# Weighing a stiffness by kicking a determinant

Take the closed-shell determinant of ethylene, twisted about its C–C bond and held there. Kick it, then follow it. Its state is a small orbital rotation $x+iy$, opposite for the two spins. The real part $x$ separates the spin densities; the imaginary part $y$ acts as a momentum. For one occupied–empty pair, adiabatic linear response gives

$$\hbar\dot x = d\,y,\qquad \hbar\dot y=-s\,x,$$

where $sx^2+dy^2$ is the energy change to second order. Here $s$ and $d$ are the lowest triplet eigenvalues of $A+B$ and $A-B$, from a hybrid functional in a 6-31G basis. Treating them as one pair is a model of the full response.

**Claim.** If a known kick $y_0>0$ from $x=0$ sends $x$ upwards and $x$ later swings back, the stiffness $s$ follows from $y_0$ and the height $x_m$ and period $T$ of the swing.

**Proof.** At the start $\hbar\dot x=d\,y_0$, so the upward launch means $d>0$. Eliminating $y$ gives $\ddot x=-(sd/\hbar^2)\,x$. If $s\le0$, $x$ would never slow down on its way up; the return therefore means $s>0$. The motion is then a sine with

$$\frac{2\pi}{T}=\frac{\sqrt{sd}}{\hbar},\qquad x_m=y_0\sqrt{\frac{d}{s}}.$$

Multiplying the first by $y_0/x_m=\sqrt{s/d}$ removes $d$:

$$s=\frac{2\pi\hbar\,y_0}{T\,x_m}.\qquad\blacksquare$$

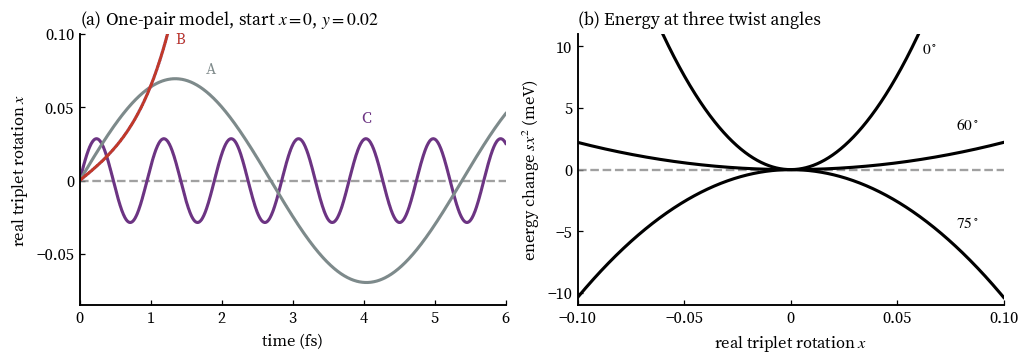

**Test.** Follow trace A in panel (a) out to its turning point near 0.07 and through a full cycle, about 5.4 fs. With $\hbar=0.658$ eV fs and $y_0=0.02$,

$$s\approx\frac{2\pi(0.658)(0.02)}{(5.4)(0.07)}\ \text{eV}\approx0.22\ \text{eV}.$$

Its energy curve must therefore reach $0.22\times0.1^2$ eV $=2.2$ meV at $x=0.1$. The right edge of panel (b) tells you the twist angle of A. The same two readings on C identify its curve.

**The trace that does not return.** B leaves zero upwards after a positive kick, so $d>0$. It then bends away from the axis, so $\ddot x>0$ at positive $x$, which requires $s<0$. Only one curve in panel (b) qualifies.

Compare the three slopes at $t=0$, each equal to $d\,y_0/\hbar$. The determinant that escapes is the slowest starter: the launch measures $d$, while the sign of $s$ decides whether there is a way back.

Nothing feeds this escape from outside, since

$$\frac{d}{dt}(sx^2+dy^2)=\frac{2sd\,xy-2sd\,xy}{\hbar}=0.$$

By the time B reaches $x=0.1$, the $sx^2$ term has dropped by the depth you can read at the edge of panel (b), and $dy^2$ has gained exactly that much. With $d=1.32$ eV, the kick supplied only $1.32\times0.02^2$ eV $\approx0.5$ meV. Nearly all the energy now in $y$ came from descending a saddle, so B's growth rate is no excitation energy.